Overlay scale error from a third harmonic in two-bias metrology

PROBLEM

A model overlay target in a resonant silicon nitride stack has two pads. On each pad an upper grating lies above a lower grating of the same pitch P = 640 nm. By design the upper grating is displaced by +d on the first pad and by −d on the second, with d = 40 nm. The overlay ε is the further displacement of the upper grating that both pads share. Displacements are positive along +x.

The signal is the asymmetry A, the intensity of diffraction order +1 minus that of order −1, divided by the incident intensity. At a total displacement s the model gives

A(s) = K [sin(2πs/P) + c sin(2πms/P)], with m = 3.

The amplitude K = 2 % and the harmonic ratio c = 0.2 are assumed parameters of the model. Both pads have the same K and c. The overlay is evaluated with the two-bias formula that holds for a pure sine, c = 0.

(a) Derive that formula.
(b) Find the relative scale error of the reported overlay near ε = 0.
(c) Find the reported overlay for a true overlay of 4 nm, and the value left after division by the scale factor.
(d) Find the largest bias, starting from d = 0, that keeps the magnitude of the scale error within 5 %, and its effect on the difference signal.

SOLUTION, IN MARGIN COMMENTS

1. On lengths and angles.
Write x = 2πε/P for the overlay and δ = 2πd/P for the bias, both in radians. For the given bias and an overlay of 4 nm,

δ = 0.393 rad,
x = 0.0393 rad.

An angle is turned back into a length by the factor P/2π = 102 nm per radian.

2. On the formula for a pure sine, part (a).
The two pads give A₊ = A(ε + d) and A₋ = A(ε − d). For c = 0 the addition theorem yields

(A₊ + A₋)/2 = K sin x cos δ,
(A₊ − A₋)/2 = K cos x sin δ.

The quotient of the two lines is tan x / tan δ, and K has dropped out. Solving for the overlay gives

ε_rep = (P/2π) arctan[tan δ (A₊ + A₋)/(A₊ − A₋)].

The principal branch of the arctangent places ε_rep between −P/4 and P/4. Exchanging the labels of the two diffraction orders reverses the sign of both asymmetries and leaves ε_rep unchanged.

3. On what the harmonic does to the sum and the difference.
The same theorem, applied to the angle mx with the bias mδ, gives

(A₊ + A₋)/2 = K [sin x cos δ + c sin(mx) cos(mδ)],
(A₊ − A₋)/2 = K [cos x sin δ + c cos(mx) sin(mδ)].

The bias enters the harmonic as mδ, because a displacement d is m times as large a fraction of the harmonic's period P/m. Define

a = cos(mδ)/cos δ, b = sin(mδ)/sin δ.

With x_rep = 2πε_rep/P, the formula of comment 2 then returns

tan x_rep = [sin x + c a sin(mx)] / [cos x + c b cos(mx)].

The harmonic is weighted by a in the numerator and by b in the denominator. Where these weights act differently, the quotient no longer equals tan x.

4. On the scale factor, part (b).
For small x, sin x → x, sin(mx) → mx, and both cosines of the overlay tend to 1. The reported angle becomes x_rep = g x with

g = (1 + m c a)/(1 + c b),

provided 1 + cb ≠ 0. The extra factor m in the numerator comes from the slope of sin(mx) at x = 0. The relative scale error is

g − 1 = c (m a − b)/(1 + c b)
= c [m cos(mδ)/cos δ − sin(mδ)/sin δ] / [1 + c sin(mδ)/sin δ].

This holds for any c that keeps the denominator away from zero. To first order in c the denominator is replaced by 1, which leaves

g − 1 ≈ c [m cos(mδ)/cos δ − sin(mδ)/sin δ].

5. On the third harmonic.
The triple-angle identities give

a = cos 3δ/cos δ = 1 − 4 sin²δ,
b = sin 3δ/sin δ = 3 − 4 sin²δ.

Hence 3a − b = −8 sin²δ, and

g − 1 = −8c sin²δ / [1 + c(3 − 4 sin²δ)].

The first-order form is −8c sin²δ. For 0 < c < 1 the denominator is at least 1 − c, hence positive, and the error is negative at every bias with 0 < δ < π/2: the scale factor g is below 1.

6. On the numbers for this target.
With sin²δ = 0.1464, the weights are a = 0.4142 and b = 2.414. The harmonic multiplies the sum signal near zero overlay by

1 + 3ca = 1.249,

and the difference signal by

1 + cb = 1.483.

Both signals grow, but the difference grows more. The scale factor is therefore below 1:

g = 0.8420, g − 1 = −15.8 %.

This answers part (b).

7. On the size of c.
The first-order form gives −8c sin²δ = −23.4 %. Comparing it with comment 5 shows that it equals the full error multiplied by 1 + cb. At this target it therefore overstates the magnitude by the factor 1.48.

The quantity that has to be small is cb, which here is 0.483, and not c alone. For |cb| < 1 the denominator expands as

1/(1 + cb) = 1 − cb + (cb)² − …

Keeping the second-order term gives −8c sin²δ (1 − cb) = −12.1 %, whose magnitude is below that of the full result. The alternating signs of the series put the first two partial sums on opposite sides of the full value. The closed form of comment 5 needs no such expansion.

8. On why the slope at zero displacement is not the scale factor.
The slope of the asymmetry curve at s = 0, taken with respect to the angle, is K(1 + 3c). This is 1.6 times its value without the harmonic. This factor is not the scale factor g, which depends on the ratio of the slope to the value of the curve at the bias.

To see this, regard A as a function of angle. It is odd, so A(x − δ) = −A(δ − x). For small x,

(A₊ + A₋)/2 = [A(δ + x) − A(δ − x)]/2 → x A′(δ),
(A₊ − A₋)/2 = [A(δ + x) + A(δ − x)]/2 → A(δ).

Therefore

g = tan δ · A′(δ)/A(δ).

The scale factor compares the logarithmic slope A′/A of the actual curve at the bias with cot δ, the logarithmic slope of a pure sine there. Inserting A = K(sin δ + c sin mδ) reproduces comment 4. As δ → 0, A′(δ)/A(δ) approaches 1/δ for this curve, and g tends to 1 although the slope at the origin has changed.

9. On two checks of the general formula.
For m = 1 the added term has the shape of the fundamental. Then a = b = 1, and g = (1 + c)/(1 + c) = 1. The term changes K to K(1 + c), and the amplitude cancels.

For small bias the weights expand as

a = 1 − (m² − 1)δ²/2 + …,
b = m [1 − (m² − 1)δ²/6 + …].

The constant terms cancel in ma − b. To first order in c and lowest order in δ,

g − 1 ≈ −c m(m² − 1)δ²/3.

For m = 3 this is −8cδ², in agreement with comment 5. For m = 2 it is −2cδ². At equal c and equal small bias, the third harmonic thus shifts the scale four times as much as the second.

10. On the two simulated readings, part (c).
For ε = 4 nm the total displacements are 44 nm on the first pad and −36 nm on the second. The model gives

A₊ = 1.222 %,
A₋ = −1.041 %.

Their sum is 0.1811 % and their difference A₊ − A₋ is 2.264 %. With tan δ = 0.4142, the formula of comment 2 reports

ε_rep = 101.9 nm × arctan[0.03313] = 3.374 nm.

The error is ε_rep − ε = −0.626 nm. The small-overlay result predicts (g − 1)ε = −0.632 nm.

11. On the difference between these two errors.
The scale factor is a slope at x = 0, whereas the reading was taken at finite x. The tangent of a difference, applied to the quotient in comment 3, gives for any x at which the denominators do not vanish

tan(x_rep − x) = c [a sin(mx) cos x − b cos(mx) sin x] / {1 + c [b cos(mx) cos x + a sin(mx) sin x]}.

At x = 0.0393 rad this returns an error of −0.626 nm, equal to that of comment 10. For x → 0 the right side becomes c(ma − b)x/(1 + cb), which is the scale error times x.

The sum signal is odd in x and the difference signal is even. Hence x_rep is odd in x, and its expansion begins with gx followed by a term in x³. Relative to gx, the departure from a constant scale starts at order x².

12. On correcting the reading.
Division by the full scale factor gives

ε_rep/g = 3.374 nm / 0.8420 = 4.007 nm.

The remainder, 0.0070 nm, is the finite-overlay term of comment 11. Division by the first-order factor 1 − 8c sin²δ would give 4.406 nm instead, which is too large by 0.406 nm. This completes part (c).

13. On the linear two-bias formula.
A different estimate, ε_lin = d (A₊ + A₋)/(A₊ − A₋), replaces tan δ by δ and omits the arctangent. Near zero overlay its scale factor is

g_lin = g δ/tan δ = 0.798.

For a pure sine, g = 1 and this factor is δ/tan δ = 0.948. The linear estimate thus has a scale error without any harmonic. The error −8c sin²δ/[1 + c(3 − 4 sin²δ)] belongs to the arctangent formula of comment 2.

14. On choosing a smaller bias, part (d).
Put w = sin²δ. For 0 < c < 1 the magnitude of the scale error is

|g − 1| = 8cw/(1 + 3c − 4cw).

Its derivative with respect to w is 8c(1 + 3c)/(1 + 3c − 4cw)², which is positive. The magnitude of the error therefore grows steadily with the bias up to δ = π/2, where it reaches 8c/(1 − c). A positive limit q below this value sets a largest permitted bias in this range. Setting |g − 1| = q and solving for w gives

sin²δ_q = q(1 + 3c)/[4c(2 + q)].

With q = 5 %, sin²δ_q = 0.04878 and δ_q = 0.2227 rad. The bias is

d_q = Pδ_q/2π = 22.7 nm,

compared with the original 40 nm.

How fast does the scale error grow with the bias, and where does it reach the limit? The plot shows g − 1 near zero overlay against d, in full and to first order in c, for m = 3, P = 640 nm and c = 0.2. The full curve crosses −5 % at d_q, whereas the first-order curve falls more steeply and crosses it at a smaller bias.

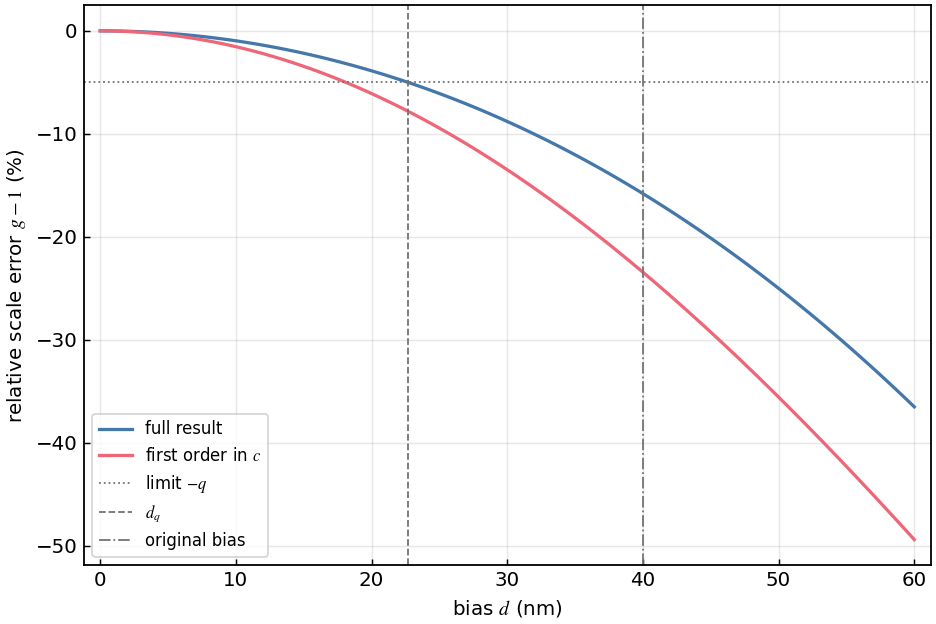

15. On the cost of that bias.
At zero overlay the difference signal follows from

(A₊ − A₋)/2 = K sin δ [1 + c(3 − 4 sin²δ)].

It falls from 2.27 % at the original bias to 1.38 % at d_q, a factor of 0.608. For small overlay the reported value is proportional to (A₊ + A₋)/(A₊ − A₋). With the sum held fixed, a small error Δ in the difference signal changes the reported overlay by the fraction −Δ/(A₊ − A₋). The same Δ thus has 1.65 times the fractional effect at the smaller bias.

As δ → 0 the scale error vanishes, and so does the difference signal. For m = 3 and 0 < c < 1, no bias with 0 < δ < π/2 removes the scale error, because sin²δ is positive throughout that interval.

RESULT

For the arctangent formula, a third harmonic of ratio c gives the relative scale error

g − 1 = −8c sin²δ / [1 + c(3 − 4 sin²δ)], with δ = 2πd/P,

near zero overlay, which reduces to −8c sin²δ at first order in c. For the model target, g − 1 = −15.8 %, and a true overlay of 4 nm is reported as 3.37 nm. A bias of 22.7 nm brings the magnitude of the scale error down to 5 %.